Appendix: Fixed stationary points in the field-biased hopping rate

Statement of the result

A charge q hops along x between equivalent oxide sites a distance a apart. At zero field the barrier E lies midway between neighbouring sites. In a uniform local field F along +x, the net forward rate, meaning forward hops minus backward hops per unit time, is

R₀ = 2ν exp(−E/k_BT) sinh(qaF/2k_BT).   (1)

Here ν is the attempt frequency, k_B the Boltzmann constant and T the temperature; q and F are taken positive. With w = qaF, the rate is linear in F for w ≪ 2k_BT and grows as exp(w/2k_BT) for w ≫ 2k_BT.

This appendix examines one assumption behind equation (1): that the field tilts the energy landscape but leaves its wells and saddles where they were. The other premises are kept throughout. The charge moves in one dimension in a smooth potential U(x) of period a, even about each well. Its charge is fixed, its neighbouring sites are free, and its energy in the field is

V(x) = U(x) − qFx.   (2)

Successive hops are independent. Each hop rate has the classical harmonic transition-state form ν_w exp(−B/k_BT), where B is the energy from well to saddle and B ≫ k_BT. The frequency is ν_w = (1/2π)√(V″/M), with V″ taken at the well and M the effective mass of the moving charge.

Where the assumption enters

Put a well at x = 0 with U(0) = 0. The neighbouring saddles are then at x = ±a/2 with U = E. If these positions are kept in the field, equation (2) gives a forward barrier E − w/2 and a backward barrier E + w/2. The field term is linear in x, so it adds nothing to V″, and at a fixed well position ν_w keeps its zero-field value ν. The difference of the two hop rates is

ν exp[−(E − w/2)/k_BT] − ν exp[−(E + w/2)/k_BT],

which is equation (1). The assumption is therefore used twice: once for the barriers and once for the frequency.

In the tilted landscape the points x = 0 and x = ±a/2 are no longer stationary, because V′ = −qF there. The true well and saddles satisfy U′(x) = qF.

What survives without the assumption

Periodicity gives V(x + a) = V(x) − w. All wells shift by the same amount, so the hop length remains a. The backward saddle is the forward saddle moved by −a, and its energy is higher by w. The backward barrier thus exceeds the forward barrier by w whatever the displacement of the stationary points. Writing S for the mean of the two barriers and ν(F) for the frequency in the displaced well,

R = 2ν(F) exp(−S/k_BT) sinh(w/2k_BT).   (3)

The sinh factor is unchanged. The correction sits in S and ν(F), which equation (1) replaces by E and ν.

The first correction for a general smooth potential

Let K_m = U″(0) be the curvature at the well and K_s = −U″(a/2) the magnitude of the curvature at the saddle, both positive. Near the well, U ≈ K_m x²/2. The condition U′ = qF gives the displacement x = qF/K_m, and the well energy falls to −(qF)²/(2K_m).

Near the forward saddle put x = a/2 + u. Then V ≈ E − K_s u²/2 − w/2 − qFu, which is stationary at u = −qF/K_s. The saddle energy is E − w/2 + (qF)²/(2K_s). The saddle moves back towards the well while the well moves forward. The backward saddle is displaced by the same u and gains the same quadratic term. Hence

S = E + D,  D = [(qF)²/2] (1/K_m + 1/K_s),   (4)

up to terms of order F⁴. There is no cubic term because U is even about the well and, through its periodicity, about the saddle as well. Since D is positive, the displacement raises both barriers.

The frequency also changes at order F². With G = U⁗(0), the fourth derivative at the well, the curvature at the displaced well is K_m + G(qF)²/(2K_m²). Taking the square root,

ν(F) = ν [1 + G(qF)²/(4K_m³)] + O(F⁴).   (5)

Equations (3) to (5) combine to

ln(R/R₀) = −D/k_BT + G(qF)²/(4K_m³) + O(F⁴).   (6)

The cosine potential

To express the correction through E and a, take U = (E/2)[1 − cos(2πx/a)]. Then K_m = K_s = 2π²E/a² and G = −8π⁴E/a⁴. With the dimensionless field

f = qaF/(πE),   (7)

equation (6) becomes

ln(R/R₀) = −c + O(F⁴),  c = f² [E/(2k_BT) + 1/4].   (8)

To first order in c, R = R₀(1 − c). The term with E/(2k_BT) comes from the barriers and the term 1/4 from the frequency.

For this potential the displacement can also be treated without expansion. The stationary condition is sin(2πx/a) = f, which has solutions for f < 1. The well lies at x_m = (a/2π) arcsin f and the forward saddle at x_s = a/2 − x_m. Inserting both in equation (2) gives

S = E [√(1 − f²) + f arcsin f],  ν(F) = ν (1 − f²)^(1/4).   (9)

Expanding equation (9) to second order in f returns equation (8).

Size for a doubly charged vacancy

Consider a model of a doubly charged oxygen vacancy migrating in HfO₂, with q = 2e and e the elementary charge. The local field is 2 MV/cm and the temperature is 400 K. The hop length a = 0.3 nm and the barrier E = 0.7 eV are assumed parameters, and the cosine shape is an assumption too. The numbers below therefore belong to the model and not to the material.

The energy gained over one full hop is w = 0.120 eV, and k_BT = 34.5 meV. The argument of the sinh is w/2k_BT = 1.74, so neither the linear nor the exponential limit applies. The dimensionless field is f = 0.0546. The well moves forward by 0.00261 nm, and the forward saddle moves back by the same distance.

The quadratic rise of each barrier is D = Ef²/2 = 1.04 meV. Equation (8) gives

c = 0.0310,

so the first correction lowers the net rate by 3.10 %. Of this, the frequency contributes 0.0744 percentage points. The unexpanded expressions (9) give a reduction of 3.05 %. The attempt frequency ν cancels from these relative changes and needs no value.

Dependence on the shape of the potential

Equation (4) contains the curvatures, so E and a alone do not fix the correction. A second shape shows this. Let U be an upward parabola of curvature K from the well to x = a/4, joined with continuous slope to a downward parabola of the same curvature from a/4 to the saddle. Integrating the slope gives E = Ka²/16, hence K = 16E/a². As long as w < 4E, the stationary points stay inside their parabolic pieces. The mean barrier is then

S = E + w²/(16E),   (10)

with no higher terms, and the well frequency does not change. For the same E and a, the quadratic barrier rise is π²/8 times that of the cosine potential. With the parameters above, −ln(R/R₀) is 0.0373 for the joined parabolas, against c = 0.0310 for the cosine.

Consequences for the two limits

Let y = w/2k_BT. At low field, the cosine model gives

R = 2ν exp(−E/k_BT) { y + (y³/6)[1 − (12k_BT/π²E)(1 + k_BT/2E)] + O(F⁵) }.   (11)

The linear coefficient is the one in equation (1), so the low-field mobility is not affected by the displacement. The first change appears in the cubic coefficient, which is reduced by 6.13 % in the model.

At high field the backward hops drop out, and the field dependence of the forward barrier B₊ = S − w/2 controls the exponential. Because V′ vanishes at both stationary points, their displacement does not contribute to the first derivative of their energies, and

−dB₊/dF = q(x_s − x_m) = (qa/2)[1 − (2/π) arcsin f].   (12)

The lever arm of the field is the actual distance from well to saddle. Equation (1) sets it to a/2. If the slope −dB₊/dF is read as qa/2, the inferred hop length is too short by the fraction (2/π) arcsin f. At a stress field of 6 MV/cm this fraction is 10.5 % in the model.

Consequence for lifetime projection

Define the lifetime t as the mean time for a fixed net number of forward hops per vacancy, at constant local field and temperature. Then t is proportional to 1/R. Suppose t is known at the stress field of 6 MV/cm and is to be projected to 2 MV/cm, with a and E held at the assumed values. Equation (1) multiplies the lifetime by 33.5. Equations (3) and (9) multiply it by 26.2.

The projection with fixed stationary points is therefore too long by a factor of 1.28. The sign follows from equation (8): the correction c grows as F², so it lowers the rate more at the stress field than at the lower field. At the stress field the forward barrier is still 15.4 k_BT, which supports the use of the harmonic rate premise there.

The local field F is varied in the figure, which shows the ratio R/R₀ for the cosine model at T = 400 K, with a = 0.3 nm and E = 0.7 eV held fixed. The unexpanded ratio falls from 0.969 at the lower field to 0.756 at the stress field, and this difference is what shortens the projected lifetime. The first-order form 1 − c follows it closely at the lower field but overstates the reduction at the stress field.

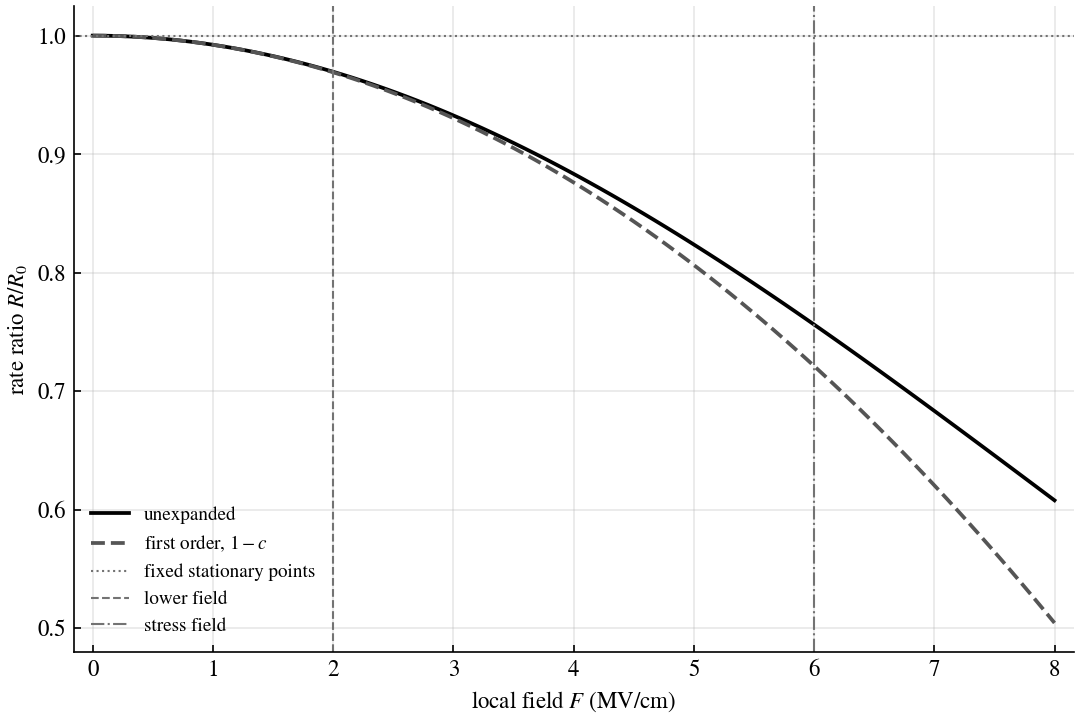

For the cosine model at 2 MV/cm, the corrected rate to first order is

R = 2ν exp(−E/k_BT) sinh(qaF/2k_BT) {1 − [qaF/(πE)]² [E/(2k_BT) + 1/4]},

with the factor in braces equal to 0.969.